# Response of a silicon resonator near zero energy

**Question.** A weakly damped mode starts at energy $E_0$. How long does it take to fall to a small threshold $\varepsilon$, how likely is it to be found below $\varepsilon$, and can it reach zero? How do the answers respond to temperature, damping, feedback, a second mode and a power drain?

## Energy diffusion

Equations are read in the Itô sense, and $W$ is a standard Wiener process. A mode of mass $M$, angular frequency $\omega$ and damping rate $\gamma=\omega/Q$, in a bath at temperature $T$, obeys

$$\mathrm dq=v\,\mathrm dt,\qquad M\,\mathrm dv=-M(\omega^2q+\gamma v)\,\mathrm dt+\sqrt{2M\gamma k_BT}\,\mathrm dW .$$

By Itô's formula, $E=M(v^2+\omega^2q^2)/2$ has drift $\gamma(k_BT-Mv^2)$ and variance rate $2\gamma k_BT\,Mv^2$. Averaging over a cycle replaces $Mv^2$ by $E$:

$$\mathrm dE=(a-bE)\,\mathrm dt+\sqrt{2cE}\,\mathrm dW,\qquad a=c=\gamma k_BT,\quad b=\gamma. \tag{1}$$

The premise is that $E$ changes by a small fraction per period: $Q\gg1$ and $E\gg4\pi k_BT/Q$. Statements about $E=0$ refer to (1) continued to the origin.

## Classification of the origin

Take any real $a$, with $b\ge0$ and $c>0$, and put $\nu=a/c$. The generator factorises as

$$\mathcal L=(a-bE)\,\partial_E+cE\,\partial_E^2=\frac1\mu\,\partial_E\,\frac1s\,\partial_E ,$$

with scale and speed densities

$$s=E^{-\nu}e^{bE/c},\qquad \mu=\frac1c\,E^{\nu-1}e^{-bE/c}. \tag{2}$$

Feller's test uses two integrals, with any $\ell>0$:

$$\Sigma=\int_0^\ell\! s(y)\int_y^\ell\!\mu(z)\,\mathrm dz\,\mathrm dy,\qquad N=\int_0^\ell\!\mu(y)\int_y^\ell\! s(z)\,\mathrm dz\,\mathrm dy .$$

The origin can be reached if $\Sigma$ is finite. The process can enter from it if $N$ is finite.

The exponentials in (2) lie between positive bounds on $(0,\ell]$, so convergence can be decided at $b=0$:

$$\Sigma=\int_0^\ell\frac{(\ell/y)^\nu-1}{c\nu}\,\mathrm dy,\qquad N=\int_0^\ell\frac{(\ell/y)^{1-\nu}-1}{c(1-\nu)}\,\mathrm dy .$$

Where an exponent vanishes, the integrand is $\ln(\ell/y)/c$. Thus $\Sigma=\ell/[c(1-\nu)]$ for $\nu<1$, and $N=\ell/(c\nu)$ for $\nu>0$. Outside these ranges they diverge.

| Range | $\Sigma$ | $N$ | Origin |
|---|---|---|---|
| $a\ge c$ | infinite | finite | entrance: not reached from $E>0$ |
| $0<a<c$ | finite | finite | regular: reached, needs a boundary condition |
| $a\le0$ | finite | infinite | exit: reached and not left |

The squared radius $x$ of standard Brownian motion in $d$ dimensions obeys $\mathrm dx=d\,\mathrm dt+2\sqrt x\,\mathrm dW$. This is (1) with $a=d$, $b=0$, $c=2$, so $\nu=d/2$. The radius, a Bessel process, therefore reaches the origin for $d=1$ and does not for $d\ge2$. A thermal mode has $\nu=1$, the marginal case $d=2$.

## Two observables

Let $b>0$ and $u=bE/c$. Write $u_0$ and $u_\varepsilon$ for its values at $E_0$ and $\varepsilon$, and $\Gamma(\nu,u)=\int_u^\infty z^{\nu-1}e^{-z}\,\mathrm dz$.

**Occupancy.** The density $\mu$ makes the Fokker–Planck current $(a-bE)\mu-\partial_E(cE\mu)$ vanish. For $\nu>0$, with a regular origin taken as reflecting, the long-time probability of $E<\varepsilon$ is

$$F=1-\frac{\Gamma(\nu,u_\varepsilon)}{\Gamma(\nu)}\simeq\frac{u_\varepsilon^\nu}{\Gamma(\nu+1)}\qquad(u_\varepsilon\ll1). \tag{3}$$

An exit origin absorbs the process, so $F=1$.

**Descent time.** The mean first-passage time solves $\mathcal L\tau=-1$ with $\tau(\varepsilon)=0$ and a reflecting upper wall sent to infinity. One integration gives $\tau'=s\int_E^\infty\mu(z)\,\mathrm dz$. A second gives

$$b\tau=\int_{u_\varepsilon}^{u_0}u^{-\nu}e^u\,\Gamma(\nu,u)\,\mathrm du=\int_\varepsilon^{E_0}\frac{\mathrm dE}{E}\int_0^\infty\Bigl(1+\frac{cw}{bE}\Bigr)^{\nu-1}e^{-w}\,\mathrm dw, \tag{4}$$

where the last form uses $z=u+w$. At fixed $b$ and $c$, $\tau$ increases with $\nu$.

**Guide to signs.** Itô's formula gives

$$\mathrm d\ln E=\Bigl[\frac{a-c}{E}-b\Bigr]\mathrm dt+\sqrt{\frac{2c}{E}}\,\mathrm dW. \tag{5}$$

The first term in the bracket repels from zero for $a>c$ and attracts for $a<c$.

## Reference resonator

The model is a massless Euler–Bernoulli Si cantilever along [100] with an end mass. Assumed parameters:

- length $L$ = 100 µm, width $B$ = 10 µm, thickness $h$ = 2 µm;
- end mass $M$ = 1.0 × 10⁻¹⁰ kg;
- quality factor $Q$ = 1.0 × 10⁵.

All results below belong to this model.

The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give Young's modulus $Y=(C_{11}-C_{12})(C_{11}+2C_{12})/(C_{11}+C_{12})$ = 130 GPa. The stiffness is $M\omega^2=YBh^3/(4L^3)$ = 2.60 N/m. Hence $\omega/2\pi$ = 25.7 kHz and $\gamma$ = 1.61 s⁻¹.

Take $T_0$ = 300 K, $E_0=k_BT_0$ and $\varepsilon/k_BT_0$ = 0.01. The threshold lies above the averaging scale $4\pi/Q$ = 1.26 × 10⁻⁴ in the same units. Both $E_0$ and $\varepsilon$ stay fixed in every change.

For $\nu=1$, (3) and (4) become

$$\tau=\frac1b\ln\frac{E_0}{\varepsilon},\qquad F=1-e^{-u_\varepsilon}. \tag{6}$$

The reference values are $\tau_{\rm ref}$ = 2.86 s and $F_{\rm ref}$ = 0.00995. Each further decade of descent costs 1.43 s, so $\tau$ diverges as $\varepsilon\to0$.

## Changes

### 1. Double the temperature

*Reasoning.* Both $a$ and $c$ double, so $\nu=1$. The drift of $\ln E$ stays $-\gamma$: expect no change in $\tau$. The stationary distribution is twice as wide: expect $F$ to halve.

*Calculation.* In (6), $u_\varepsilon$ halves and $b$ is unchanged. So $\tau=\tau_{\rm ref}$ and $F/F_{\rm ref}$ = 0.501.

### 2. Double the coupling to the bath

*Reasoning.* Doubling $\gamma$ doubles $a$, $b$ and $c$ together, which rescales time. Expect half the descent time and the same occupancy.

*Calculation.* Equation (6) gives $\tau$ = 1.43 s and $F=F_{\rm ref}$.

### 3. Add noise-free feedback damping

*Reasoning.* An extra force $-M\gamma v$ doubles $b$ and leaves $a$ and $c$ alone. Expect $\tau$ to halve and $F$ to double. The class does not depend on $b$, so no finite gain makes zero reachable.

*Calculation.* Now $u_\varepsilon$ doubles, giving $\tau$ = 1.43 s and $F/F_{\rm ref}$ = 1.99.

### 4. Add a second mode

Let $E$ be the total energy of two independent modes with equal $\gamma$ and $T$.

*Reasoning.* Drifts and variances add, so $a$ doubles while $b$ and $c$ stay. Then $\nu=2$, or $d=4$, and (5) acquires a repulsion. Since $s\propto E^{-2}$ near zero, expect $\gamma\tau$ to rise to about $1/u_\varepsilon$. By (3), $F$ should fall by a factor of about $u_\varepsilon/2$.

*Calculation.* With $\Gamma(2,u)=(1+u)e^{-u}$,

$$\gamma\tau=\ln\frac{E_0}{\varepsilon}+\frac1{u_\varepsilon}-\frac1{u_0}.$$

This gives $\gamma\tau$ = 104, and (3) gives $F/F_{\rm ref}$ = 0.00499.

### 5. Drain a constant power

Assume a noise-free feedback force $-PMv/E$ with $P>0$. It removes the cycle-averaged power $P$, so

$$a=\gamma k_BT-P,\qquad \nu=1-\frac{P}{\gamma k_BT}. \tag{7}$$

Choose $P=\gamma k_BT_0/2$ = 3.34 × 10⁻²¹ W.

*Reasoning.* Any such drain puts $\nu$ below 1 and makes zero reachable. In (5), the attraction $-P/E$ exceeds the damping term below $E=P/\gamma$ and shortens the last decades. Expect $\tau$ to fall to order $1/\gamma$. Since $\nu=1/2$, expect $F$ to rise to order $\sqrt{u_\varepsilon}$.

*Calculation.* The origin is regular. With $\Gamma(1/2,u)=\sqrt\pi\,\operatorname{erfc}\sqrt u$,

$$\gamma\tau=2\sqrt\pi\int_{\sqrt{u_\varepsilon}}^{\sqrt{u_0}}e^{y^2}\operatorname{erfc}y\,\mathrm dy,\qquad F=\operatorname{erf}\sqrt{u_\varepsilon}.$$

Thus $\gamma\tau$ = 1.96 and $F$ = 0.112. The mean time to zero itself is finite: $\tau_0$ = 1.42 s.

For a weak drain, $e^u\Gamma(\nu,u)\to1$ in (4), so $\tau_0\simeq1/[\gamma(1-\nu)]=k_BT/P$. This diverges as $P\to0$, where the entrance class is recovered.

### 6. Double that drain

*Reasoning.* At $P=\gamma k_BT_0$ the drain cancels the thermal input, so $\nu=0$ and the origin is an exit. By (4), $\tau$ falls further.

*Calculation.* The integrand $e^u\Gamma(0,u)$ has the antiderivative $G(u)=e^u\Gamma(0,u)+\ln u$, with $G(0)=-\gamma_{\rm E}$, where $\gamma_{\rm E}$ is Euler's constant. Then $\gamma\tau=G(u_0)-G(u_\varepsilon)$ = 1.12, and absorption takes $\tau_0$ = 0.728 s on average.

The descent time levels off at $\tau_0$ as the threshold is lowered if the origin can be reached ($\nu=1/2$ and $\nu=0$), but keeps growing if it is an entrance: as $\ln(E_0/\varepsilon)$ for $\nu=1$ and about as $1/\varepsilon$ for $\nu=2$. The figure shows $\tau$ from (4) against $\varepsilon/k_BT_0$ for the reference and changes 4 to 6, all at $T_0$ = 300 K, $E_0=k_BT_0$ and $\gamma$ = 1.61 s⁻¹.

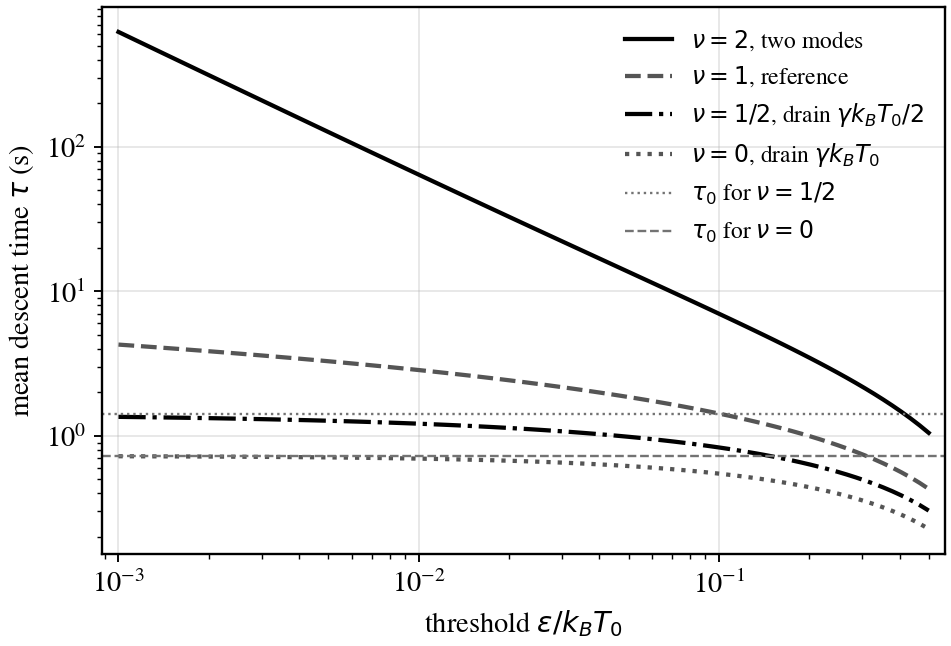

### 7. Halve the temperature at the drain of change 5

*Reasoning.* By (7), $\nu$ falls from $1/2$ to 0, so temperature now changes the class. The power in the last form of (4) equals

$$\exp\Bigl[-\frac{P}{\gamma k_BT}\ln\Bigl(1+\frac{wk_BT}{E}\Bigr)\Bigr].$$

It increases with $T$, because $\ln(1+x)/x$ decreases with $x$. Cooling therefore shortens $\tau$ relative to change 5. At $\nu=0$ a smaller $c$ lengthens $\tau$, so the result must lie above that of change 6.

*Calculation.* Both $u_0$ and $u_\varepsilon$ double, and $\gamma\tau=G(u_0)-G(u_\varepsilon)$ = 1.54, between the two predicted bounds.

## Results

| Change | $\nu$ | Origin | $\tau$ (s) | $\tau/\tau_{\rm ref}$ | $F$ |
|---|---|---|---|---|---|
| Reference | 1 | entrance | 2.86 | 1 | 0.00995 |
| 1. Temperature doubled | 1 | entrance | 2.86 | 1 | 0.00499 |
| 2. Coupling doubled | 1 | entrance | 1.43 | 1/2 | 0.00995 |
| 3. Feedback damping | 1 | entrance | 1.43 | 1/2 | 0.0198 |
| 4. Two modes | 2 | entrance | 64.2 | 22.5 | 4.97 × 10⁻⁵ |
| 5. Drain $\gamma k_BT_0/2$ | 1/2 | regular | 1.21 | 0.425 | 0.112 |
| 6. Drain $\gamma k_BT_0$ | 0 | exit | 0.696 | 0.244 | 1 |
| 7. Drain $\gamma k_BT_0/2$ at $T_0/2$ | 0 | exit | 0.957 | 0.335 | 1 |